# Spin-orbit strengths from the anisotropy of $T_1$

**Problem.** A model SiMOS dot holds one electron in one valley state. $T_1$ is taken at $B=$ 0.5 T for three field directions. The values are made for the exercise and rounded as data are. Each has an independent standard error of 5%.

| Field along | $T_1$ (s) |
|---|---|
| $x$ (in plane) | 0.171 |
| $y$ (in plane) | 1.44 |
| $z$ (normal) | 0.145 |

Assumed model parameters:

- isotropic $g=$ 2
- orbital energy $\hbar\omega_0=$ 2 meV
- electric-field noise $S_E(\omega_Z)=$ 10⁻⁴ V² s/m² per in-plane component

Find the Rashba and Dresselhaus strengths and their errors.

## Model and conventions

The electron has charge $-e$ and moves in two dimensions:

$$H=\frac{P^2}{2m}+\frac{m\omega_0^2r^2}{2}+\frac{\hbar\omega_Z}{2}\,\mathbf n\cdot\boldsymbol\sigma+H_{so}+e\,\mathbf E(t)\cdot\mathbf r .$$

- $\mathbf P$ is the kinetic momentum, $\mathbf n$ the unit vector along the field, and $\hbar\omega_Z=g\mu_BB$.
- $H_{so}=a_1P_x\sigma_y+a_2P_y\sigma_x$, so $a_1,a_2$ are velocities.
- Rashba term: $\alpha(P_x\sigma_y-P_y\sigma_x)$. Dresselhaus term in these axes: $\beta(P_x\sigma_y+P_y\sigma_x)$. Hence $a_1=\alpha+\beta$ and $a_2=\beta-\alpha$.
- $\mathbf E(t)$ is weak, classical, stationary and uniform over the dot. $E_x$ and $E_y$ are uncorrelated, each with $S_E(\omega)=\int dt\,e^{i\omega t}\langle E_i(t)E_i(0)\rangle$.

The calculation keeps first order in $a_1,a_2$ for the spin-flip amplitude, and lowest order in $B$.

## Relaxation rate

**Remove the spin-orbit term.** Let $H_d$ be the first two terms of $H$. From $[H_d,x]=-i\hbar P_x/m$, and likewise for $y$,

$$H_{so}=\frac{im}{\hbar}[H_d,W],\qquad W=a_1x\sigma_y+a_2y\sigma_x .$$

Transform with $e^{S}He^{-S}$, $S=imW/\hbar$. Then $[S,H_d]=-H_{so}$ cancels the spin-orbit term. $S$ contains positions but no momenta, so it commutes with the noise term. What remains at first order is the commutator with the Zeeman term:

$$\left[S,\tfrac{\hbar\omega_Z}{2}\mathbf n\cdot\boldsymbol\sigma\right]=m\omega_Z\left[a_1x\,(\mathbf n\times\hat y)+a_2y\,(\mathbf n\times\hat x)\right]\cdot\boldsymbol\sigma .$$

**Insert the noise.** The dot centre obeys

$$m\ddot{\mathbf r}=-m\omega_0^2\mathbf r-e\mathbf E-e\,\dot{\mathbf r}\times\mathbf B .$$

At frequency $\omega_Z\propto B$ the inertial and Lorentz terms are both of order $B^2$. At lowest order $\mathbf r=-e\mathbf E/(m\omega_0^2)$, and the mass cancels. The spin sees $(\mathbf c_xE_x+\mathbf c_yE_y)\cdot\boldsymbol\sigma$ with

$$\mathbf c_x=-\frac{e\omega_Za_1}{\omega_0^2}\,\mathbf n\times\hat y,\qquad
\mathbf c_y=-\frac{e\omega_Za_2}{\omega_0^2}\,\mathbf n\times\hat x .$$

**Golden rule.** Both vectors are real and perpendicular to $\mathbf n$, so the squared flip elements are $|\mathbf c_x|^2$ and $|\mathbf c_y|^2$. Upward and downward rates are equal for classical noise, each $(|\mathbf c_x|^2+|\mathbf c_y|^2)S_E/\hbar^2$. Their sum is $1/T_1$:

$$\boxed{\frac1{T_1}=K\left[a_1^2(1-n_y^2)+a_2^2(1-n_x^2)\right],\qquad K=\frac{2e^2\omega_Z^2S_E(\omega_Z)}{\hbar^2\omega_0^4}}$$

Write $\Gamma_i$ for the rate with the field along $i$:

$$\Gamma_x=Ka_1^2,\qquad \Gamma_y=Ka_2^2,\qquad \Gamma_z=\Gamma_x+\Gamma_y .$$

The sum rule holds at equal $B$. It holds for any perpendicular in-plane pair, because $n_x^2$ and $n_y^2$ each sum to 1 over the pair.

## Fit

Two unknowns, $u=Ka_1^2$ and $v=Ka_2^2$, face three data. Since $\Gamma=1/T_1$, relative errors carry over unchanged at first order: $\sigma_i/\Gamma_i=\sigma_{T_1}/T_1$.

| Direction | $\Gamma_i$ (1/s) | $\sigma_i$ (1/s) |
|---|---|---|
| $x$ | 5.85 | 0.29 |
| $y$ | 0.694 | 0.035 |
| $z$ | 6.90 | 0.34 |

**Consistency.** Let $\delta=\Gamma_z-\Gamma_x-\Gamma_y$ and $D=\sigma_x^2+\sigma_y^2+\sigma_z^2$, the variance of $\delta$. Here $\delta=$ 0.35 1/s and $\sqrt D=$ 0.45 1/s. The mismatch is below one standard error, so the data agree with the sum rule.

**Least squares.** Minimise

$$\chi^2=\frac{(\Gamma_x-u)^2}{\sigma_x^2}+\frac{(\Gamma_y-v)^2}{\sigma_y^2}+\frac{(\Gamma_z-u-v)^2}{\sigma_z^2}.$$

Setting both derivatives to zero gives

$$u=\Gamma_x+\frac{\sigma_x^2}{D}\delta,\qquad v=\Gamma_y+\frac{\sigma_y^2}{D}\delta .$$

With the weights held fixed, these linear forms have

$$\sigma_u^2=\frac{\sigma_x^2(\sigma_y^2+\sigma_z^2)}{D},\quad
\sigma_v^2=\frac{\sigma_y^2(\sigma_x^2+\sigma_z^2)}{D},\quad
\mathrm{cov}(u,v)=-\frac{\sigma_x^2\sigma_y^2}{D}.$$

Result: $u=$ 6.00 ± 0.22 1/s and $v=$ 0.697 ± 0.035 1/s.

## Spin-orbit strengths

The assumed parameters give $K=$ 0.0419 s/m². Put $A_1=|a_1|=\sqrt{u/K}$ and $A_2=|a_2|=\sqrt{v/K}$. Differentiation gives

$$\sigma_{A_1}=\frac{\sigma_u}{2KA_1},\qquad \sigma_{A_2}=\frac{\sigma_v}{2KA_2},\qquad
\mathrm{cov}(A_1,A_2)=\frac{\mathrm{cov}(u,v)}{4K^2A_1A_2}.$$

- $A_1=$ 12.0 ± 0.22 m/s
- $A_2=$ 4.08 ± 0.10 m/s

**Back to $\alpha$ and $\beta$.** Since $\alpha=(a_1-a_2)/2$ and $\beta=(a_1+a_2)/2$, the two magnitudes are, with $A_1>A_2$,

$$p_\pm=\frac{A_1\pm A_2}{2},\qquad
\sigma_{p_\pm}^2=\frac{\sigma_{A_1}^2+\sigma_{A_2}^2\pm2\,\mathrm{cov}(A_1,A_2)}{4}.$$

- Larger strength: $p_+=$ 8.02 ± 0.12 m/s
- Smaller strength: $p_-=$ 3.94 ± 0.13 m/s

**Which is which?** The rate contains $a_1^2$ and $a_2^2$ but not the sign of $a_1a_2=\beta^2-\alpha^2$. If $a_1a_2>0$, $|\beta|=p_+$; if $a_1a_2<0$, $|\alpha|=p_+$. Within this model, $T_1$ data at further field angles leave the choice open.

The relaxation rate $1/T_1$ is plotted against the angle between the field and the $y$ axis, at $B=$ 0.5 T and with the fitted $u=$ 6.00 1/s and $v=$ 0.697 1/s. It rises from its lowest value along $y$ whether the field turns towards $x$ or towards $z$, and ends higher along $z$. Both curves depend only on $u$ and $v$, so they are the same for either sign of $a_1a_2$.

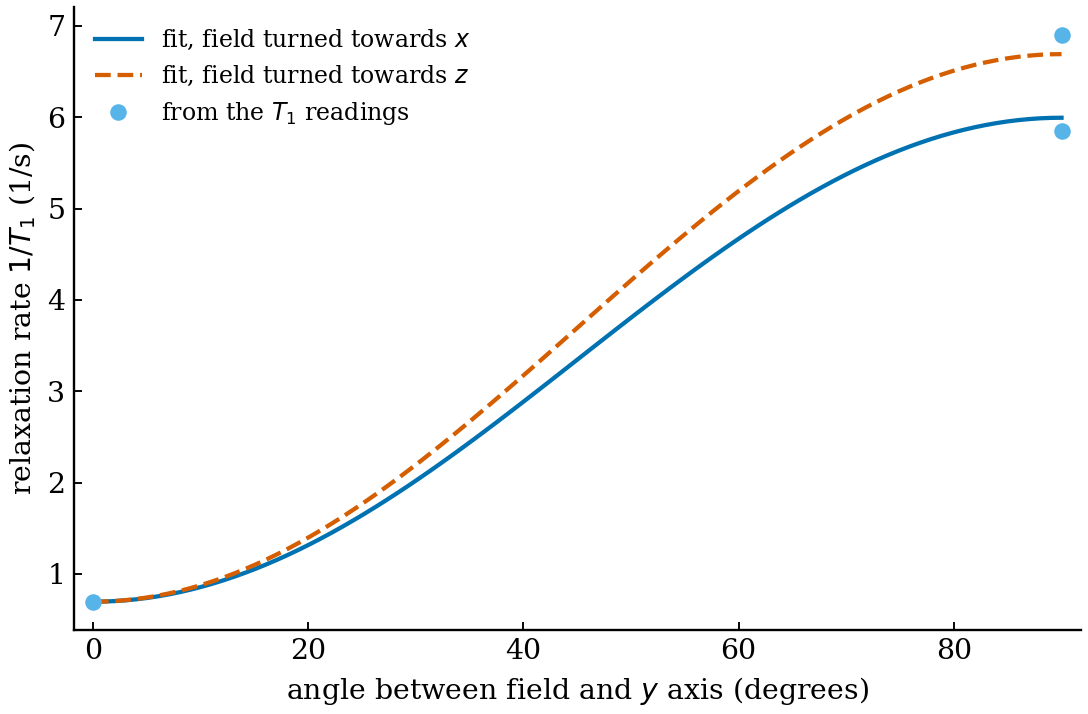

**Ratio.** With $\rho=A_2/A_1=\sqrt{v/u}$,

$$q=\frac{p_-}{p_+}=\frac{1-\rho}{1+\rho},\qquad \sigma_q=\frac{2\sigma_\rho}{(1+\rho)^2},$$

$$\frac{\sigma_\rho^2}{\rho^2}=\frac14\left[\frac{\sigma_u^2}{u^2}+\frac{\sigma_v^2}{v^2}-\frac{2\,\mathrm{cov}(u,v)}{uv}\right].$$

This gives $q=$ 0.492 ± 0.012.

## Errors outside the $T_1$ readings

**Scale.** At fixed $g$ and $B$, $A_i\propto\omega_0^2S_E^{-1/2}$. For independent errors in $\omega_0$ and $S_E$,

$$\left(\frac{\sigma_A}{A}\right)_{\rm scale}^2=4\left(\frac{\sigma_{\omega_0}}{\omega_0}\right)^2+\frac14\left(\frac{\sigma_S}{S_E}\right)^2 .$$

Assumed errors of 5% in $\omega_0$ and 20% in $S_E$ give 14%. This exceeds the 1.9% that the readings give $A_1$. It multiplies $A_1$, $A_2$, $p_+$ and $p_-$ by one common factor, so $q$ keeps its value and error.

**Alignment.** Tilt the nominal $y$ field by $\varepsilon$, with azimuth $\psi$ about $y$: $\mathbf n=(\sin\varepsilon\cos\psi,\cos\varepsilon,\sin\varepsilon\sin\psi)$. The rate becomes

$$\Gamma=v+(u-v\cos^2\psi)\sin^2\varepsilon .$$

For $u>v$ the tilt raises the slow rate, by at most $u\sin^2\varepsilon$. An assumed $\varepsilon=$ 0.03 rad gives a shift of at most 0.77% of $v$, below the 5% error of the reading.

**Answer.** The two strengths are 8.02 m/s and 3.94 m/s, with ratio 0.492 ± 0.012. Their assignment to Rashba and Dresselhaus needs the sign of $a_1a_2$.